Dear colleague,

In the model below, a pair injected into the quantum well of a circular micro-LED has two possible ends: it recombines inside the disk, or it is captured at the sidewall. Five problems lead from this balance to the mean pair density, and then to a green InGaN disk with a short lateral diffusion length.

CONVENTIONS AND PREMISES

The disk has radius R, and r is the distance from its axis. The excess electron–hole pair density n(r) is counted per area of the well. Pairs are injected at a rate G per area and time, the same everywhere in the disk. The lifetime τ away from the sidewall does not depend on n. The lateral flux is purely diffusive, −D dn/dr, with an ambipolar diffusivity D. At the sidewall the outward flux equals S n(R), which defines the sidewall velocity S. All these parameters are positive, and the state is steady.

I write L = √(Dτ) for the diffusion length and Iₘ for the modified Bessel function of the first kind of order m. A bar denotes the mean over the disk area:

n̄ = (2/R²) ∫₀ᴿ n(r) r dr.

PROBLEM 1. The balance of the whole disk

Relate n̄ to the edge density n(R) without solving for the profile. Then express the fraction φ of injected pairs that is lost at the sidewall through n̄.

Solution. Conservation of pairs in a thin ring gives

(D/r) d/dr (r dn/dr) − n/τ + G = 0.   (1)

Multiply by 2r/R² and integrate from 0 to R. The first term becomes (2D/R) n′(R), which is −(2S/R) n(R) by the sidewall condition. Hence

G = n̄/τ + (2S/R) n(R).   (2)

The factor 2/R is the perimeter of the disk divided by its area. Now define the added rate k by k n̄ = (2S/R) n(R). Then

n̄ = G/(1/τ + k),   (3)

and the lost fraction is

φ = k n̄/G = kτ/(1 + kτ) = 1 − n̄/(Gτ).   (4)

PROBLEM 2. The density profile

Solve equation (1) with the sidewall condition −D n′(R) = S n(R).

Solution. The constant Gτ is a particular solution. The homogeneous equation has the solutions I₀(r/L) and K₀(r/L). The second diverges at r = 0 and is excluded, because the density is finite there. So

n(r) = Gτ [1 − A I₀(r/L)].

Since I₀′ = I₁, the outward flux at the edge is Gτ A (D/L) I₁(R/L). Setting it equal to S n(R) gives

A (D/L) I₁(R/L) = S [1 − A I₀(R/L)],

A = S / [S I₀(R/L) + (D/L) I₁(R/L)].   (5)

The edge density follows by insertion:

n(R) = Gτ (D/L) I₁(R/L) / [S I₀(R/L) + (D/L) I₁(R/L)].   (6)

PROBLEM 3. The mean density

Average the profile over the disk, and check the result against the balance (2).

Solution. From d/dx [x I₁(x)] = x I₀(x) one finds

(2/R²) ∫₀ᴿ I₀(r/L) r dr = (2L/R) I₁(R/L).

With A from (5), the mean density is

n̄ = Gτ { 1 − (2L/R) · S I₁(R/L) / [S I₀(R/L) + (D/L) I₁(R/L)] }.   (7)

For the check, (7) gives G − n̄/τ = G (2L/R) A I₁(R/L). On the other side, (6) gives (2S/R) n(R) = G (2/R)(Dτ/L) A I₁(R/L). The two agree because Dτ/L = L.

PROBLEM 4. The added rate and its limits

Turn (7) into a formula for k. Find the condition under which k reduces to 2S/R, and the form that k takes in a disk much wider than L.

Solution. Put x = R/L. The recurrence I₀(x) − 2I₁(x)/x = I₂(x) simplifies the numerator of (7):

n̄ = Gτ [S I₂(x) + (D/L) I₁(x)] / [S I₀(x) + (D/L) I₁(x)].

Divide (6) by this expression and multiply by 2S/R. With ρ(x) = I₂(x)/I₁(x), the result is

k = (2S/R) / [1 + (SL/D) ρ(R/L)],   (8)

or, as a sum of two times,

1/k = R/(2S) + (RL/(2D)) ρ(R/L).   (9)

The first time belongs to capture at the sidewall, the second to diffusion towards it.

To bound ρ, compare the power series

I₁(x) = Σ (x/2)²ᵐ⁺¹ / [m! (m+1)!],
I₂(x) = Σ (x/2)²ᵐ⁺² / [m! (m+2)!],

with m running from 0. Each term of I₂ is the corresponding term of I₁ times (x/2)/(m+2), which is at most x/4. Therefore 0 < ρ(x) < x/4, and (8) gives

(2S/R) / [1 + SR/(4D)] < k < 2S/R.   (10)

So k tends to 2S/R when SR/(4D) tends to zero. A slow sidewall or a small disk achieves this, and τ does not enter the condition. For R ≪ L, ρ tends to x/4, and the diffusion time in (9) becomes R²/(8D).

In the opposite limit R ≫ L, I₁ and I₂ share the same leading form eˣ/√(2πx), so ρ tends to 1. Define an apparent velocity v = kR/2. Equation (8) then reads

1/v = 1/S + (L/D) ρ(R/L),   (11)

and in a wide disk v tends to

v∞ = S/(1 + SL/D).   (12)

This is smaller than both S and D/L. However fast the sidewall captures, the wide-disk limit v∞ stays below D/L.

PROBLEM 5. A green InGaN micro-LED

Take a model of a green InGaN disk with the assumed values D = 0.1 cm²/s, τ = 10 ns and S = 1000 cm/s. The current density is 10 A/cm², and each elementary charge supplied puts one pair into the well, so G = J/q. The radiative part of 1/τ is a constant, so the emitted light per area is proportional to n̄.

(a) Find k, the lost fraction φ and n̄ for disks with radii of 500, 1000, 2500 and 10000 nm.
(b) What error follows from using k = 2S/R, and what velocity would you read from the widest disk?
(c) At what radius is half of the injected pairs lost at the sidewall?
(d) Suppose a stronger polarisation field along the growth axis reduces the electron–hole overlap and thereby doubles τ, with G, D and S unchanged. What happens to the disk of radius 1000 nm?

Solution. The diffusion length is L = 316 nm, the dimensionless group SL/D is 0.316, and the injection rate is G = 6.24 × 10¹⁹ cm⁻² s⁻¹. Without sidewall capture the density would be Gτ = 6.24 × 10¹¹ cm⁻².

(a) Equations (8), (4) and (7) give:

R = 500 nm:
   k = 3.59 × 10⁷ s⁻¹; φ = 26.4 %; n̄ = 4.59 × 10¹¹ cm⁻²

R = 1000 nm:
   k = 1.69 × 10⁷ s⁻¹; φ = 14.4 %; n̄ = 5.34 × 10¹¹ cm⁻²

R = 2500 nm:
   k = 6.36 × 10⁶ s⁻¹; φ = 5.98 %; n̄ = 5.87 × 10¹¹ cm⁻²

R = 10000 nm:
   k = 1.54 × 10⁶ s⁻¹; φ = 1.51 %; n̄ = 6.15 × 10¹¹ cm⁻²

By (4), φ is also the fraction of light lost relative to a disk with the same G and τ but no sidewall capture.

(b) The simple rate 2S/R exceeds k by 11.4 % in the smallest disk and by 30.1 % in the widest. Reading v = kR/2 from the widest disk gives 768 cm/s, close to the wide-disk limit v∞ = 760 cm/s and below the S that was put in. To recover S from your own value of k, form v = kR/2 and use (11):

1/S = 1/v − (L/D) ρ(R/L).

This requires D and τ from a separate determination.

The disk radius R is varied in the plot of the apparent velocity v = kR/2, with D = 0.1 cm²/s, τ = 10 ns and S = 1000 cm/s held fixed. In small disks v lies close to S, and with growing R it falls towards the wide-disk limit v∞.

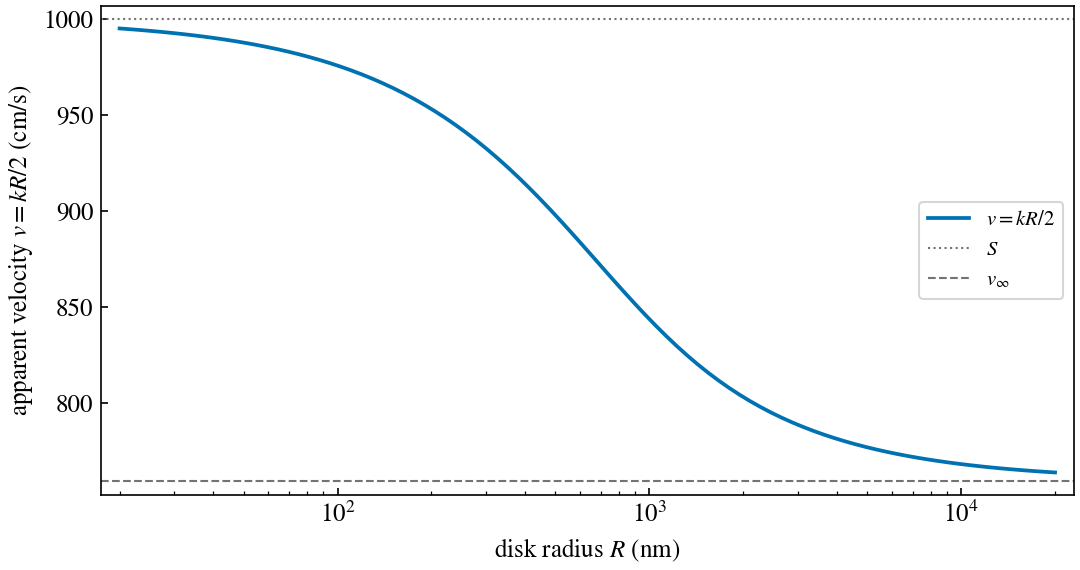

(c) Half the pairs are lost when kτ = 1. Since L² = Dτ, equation (8) turns this condition into

(2/x)(SL/D) = 1 + (SL/D) ρ(x), with x = R/L.

The numerical root is x = 0.604, or R = 191 nm. The simple rate 2S/R would give R = 2Sτ = 200 nm. That radius is too large, because diffusion to the edge lowers k.

(d) Doubling τ lengthens L to 447 nm. The added rate changes from 1.69 × 10⁷ to 1.65 × 10⁷ s⁻¹. It falls, but by less than a factor of two, so kτ grows. The lost fraction rises from 14.4 % to 24.8 %. The mean density rises by a factor of 1.76, short of the factor of two that a disk without sidewall capture would show. In this model, the polarisation field thus makes the disk more sensitive to its sidewall even though S is unchanged: the pairs live longer, and more of them reach the edge before they recombine.